Appendix A. Poincaré Casimir operators and the helicity of a massive atom

A.1 Conventions and question

Units with ħ = c = 1 are used until speeds are inserted. The metric is g = diag(1, −1, −1, −1), and ε_0123 = +1. Three-vectors are set in bold. The Lorentz generators are J^ij = ε_ijk J^k for rotations and K^j = J^0j for boosts. Every four-vector operator V obeys

  [J^μν, V^ρ] = i (g^νρ V^μ − g^μρ V^ν),

which for boosts reads

  [K^j, V^0] = −i V^j,  [K^j, V^k] = −i δ_jk V^0.  (A1)

A free ¹³³Cs atom in the F = 4 state is treated as a stable particle of mass m. Its total angular momentum at rest is F, so its spin is s = F. In the laboratory it moves along +z with speed v and has helicity +F, where helicity is the operator

  Λ = 𝐉·𝐏/|𝐏|,  𝐏 ≠ 0.

A second observer moves along +x with speed u relative to the laboratory. What mean helicity does this observer find?

A.2 Wrong attempt

The following argument is wrong, and so is its answer.

  (i) Λ is a scalar product of three-vectors, so it commutes with 𝐉.
  (ii) 𝐉·𝐏 commutes with 𝐏, so Λ commutes with 𝐏.
  (iii) Λ therefore labels one-particle states just as m does, and it commutes with 𝐊 as well.
  (iv) Helicity is then the same for all inertial observers.

Wrong answer: the second observer finds helicity +4 with certainty, and the mean is +4.

A.3 The symptom

Consider a third observer who moves along +z with speed w, where v < w < 1. The atom's momentum in this frame is

  P'^z = γ_w (P^z − wE) = γ_w E (v − w) < 0,  γ_w = (1 − w²)^(−1/2).

Since [J^3, K^3] = 0, the boost leaves J^3 = +F unchanged. The momentum has reversed and the angular momentum has not, so this observer finds helicity −F. Statement (iv) demands +F. The two agree only if F = 0.

A.4 The faulty line

Line (iii) is at fault. Lines (i) and (ii) establish commutation with rotations and translations, and neither implies commutation with boosts. The missing commutator follows from the Pauli–Lubanski vector.

A.5 Mended derivation

Casimir operators. Define

  W_μ = ½ ε_μνρσ J^νρ P^σ.

Its components are

  W^0 = 𝐉·𝐏,  𝐖 = P^0 𝐉 + 𝐊×𝐏.  (A2)

The antisymmetry of ε, contracted with the symmetric product P^ρ P^σ, gives two identities:

  W_μ P^μ = 0,  [W_μ, P_ν] = 0.  (A3)

P and W are four-vectors under proper Lorentz transformations, so P² and W² commute with all J^μν. By (A3) they also commute with all P^μ. Both are Casimir operators.

Boost of the helicity. From (A2), Λ = W^0/|𝐏|. Equation (A1) gives [K^j, |𝐏|] = −i P^0 P^j/|𝐏|, and hence

  [K^j, Λ] = −(i/|𝐏|) (W^j − W^0 P^0 P^j/|𝐏|²).

By (A3), W^0 P^0 = 𝐖·𝐏. The bracket is therefore the part of 𝐖 perpendicular to 𝐏:

  [𝐊, Λ] = −i 𝐖_⊥/|𝐏|.  (A4)

Helicity is boost invariant exactly when 𝐖_⊥ vanishes on the states considered.

Massive states, P² = m² > 0 and P^0 > 0. The rest momentum (m, 0, 0, 0) is left fixed by the rotations, so the little group is SO(3), or its cover SU(2) when half-integer spin is admitted. At rest (A2) gives W^0 = 0 and 𝐖 = m𝐉, where 𝐉² = s(s+1). Therefore

  W² = −m² s(s+1),  (A5)

and the Casimir property carries this value to every momentum. For F = 4 it is W² = −20 m². Let 𝐒 be the spin operators carried from rest to momentum 𝐩 by the rotation-free boost. Applying that boost to (0, m𝐒) yields

  W^0 = 𝐩·𝐒,  𝐖 = m𝐒 + 𝐩 (𝐩·𝐒)/(E + m).  (A6)

Thus Λ = 𝐒·𝐩/|𝐩| and 𝐖_⊥ = m𝐒_⊥. For s > 0 the operator 𝐒_⊥ is nonzero, and (A4) shows that helicity changes under boosts.

Massless states, P² = 0 and P^0 > 0. Take the reference momentum (k, 0, 0, k). On it, (A2) gives

  W^0 = W^3 = k J^3,  W^1 = k A,  W^2 = k B,
  A = J^1 + K^2,  B = J^2 − K^1.

These generators satisfy

  [A, B] = 0,  [J^3, A] = iB,  [J^3, B] = −iA,

which is the algebra of the little group ISO(2). In a unitary representation A and B are Hermitian and have joint eigenvalues (a, b). Rotations generated by J^3 carry a nonzero pair (a, b) around a whole circle of eigenvalues. A finite number of spin components excludes this, so A = B = 0. The remaining generator J^3 has one eigenvalue λ in an irreducible representation, and

  W^μ = λ P^μ,  W² = 0.  (A7)

Both sides are four-vectors, so (A7) holds at every momentum of the representation with the same λ. Then 𝐖_⊥ = 0, and helicity is invariant under proper orthochronous Lorentz transformations. Line (iii) transfers this massless property to a massive particle.

A.6 Size of the error for the caesium atom

In the laboratory 𝐩 = (0, 0, p) with p = vE, and the spin points along +z. Equation (A6) gives the mean values

  ⟨W^μ⟩ = F (p, 0, 0, E).

For the observer moving along +x, with γ_u = (1 − u²)^(−1/2),

  ⟨W'^0⟩ = γ_u F p,  𝐩' = (−γ_u uE, 0, p).

The mean helicity is ⟨W'^0⟩/|𝐩'|. Dividing numerator and denominator by γ_u E and restoring c gives

  ⟨Λ'⟩ = F v/v',  v'² = v² + u² − u²v²/c².  (A8)

Here v' is the atom's speed for the second observer. The mass has cancelled. For v → c the ratio v/v' tends to 1, in accord with (A7).

The speed u of the second observer is varied in the figure, which shows the mean helicity (A8) for F = 4 and a fixed laboratory speed v = 200 m/s. The curve meets the constant value of the wrong attempt only at u = 0 and falls further below it as u grows.

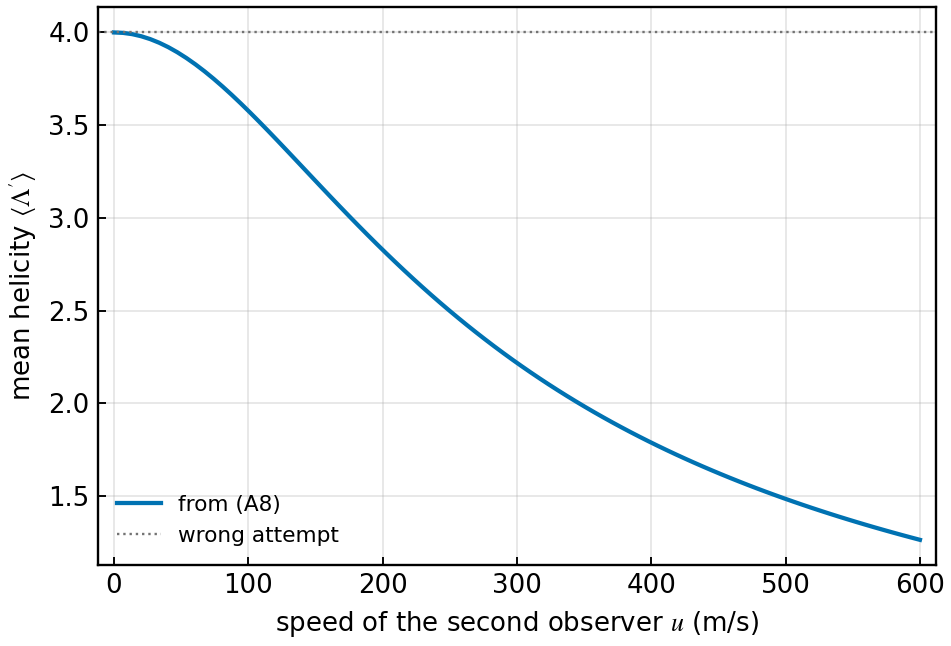

A boost acts on the spin space through a little-group element, which is a rotation. The spin state therefore remains one of maximal projection F along some direction 𝐧'. Its angle ω to 𝐩' follows from ⟨Λ'⟩ = F cos ω, so cos ω = v/v'. Such a state is equivalent to 2F spins ½ all aligned with 𝐧'. Each has probability cos²(ω/2) of pointing along 𝐩', and the probability of finding helicity +F is

  Prob(+F) = cos^(4F)(ω/2) = [(1 + v/v')/2]^(2F).  (A9)

For v = 200 m/s and u = 150 m/s:

  Speed for the second observer: v' = 250 m/s
  Angle between spin and momentum: ω = 36.9°
  Mean helicity, wrong attempt: 4
  Mean helicity, from (A8): 3.20
  Probability of helicity +F, wrong attempt: 1
  Probability of helicity +F, from (A9): 0.430

The wrong attempt overstates the mean helicity by 0.800, which is 25 % of the correct value. The label shared by all inertial observers is the spin s = F fixed by W² and m²; the helicity of the atom depends on the observer.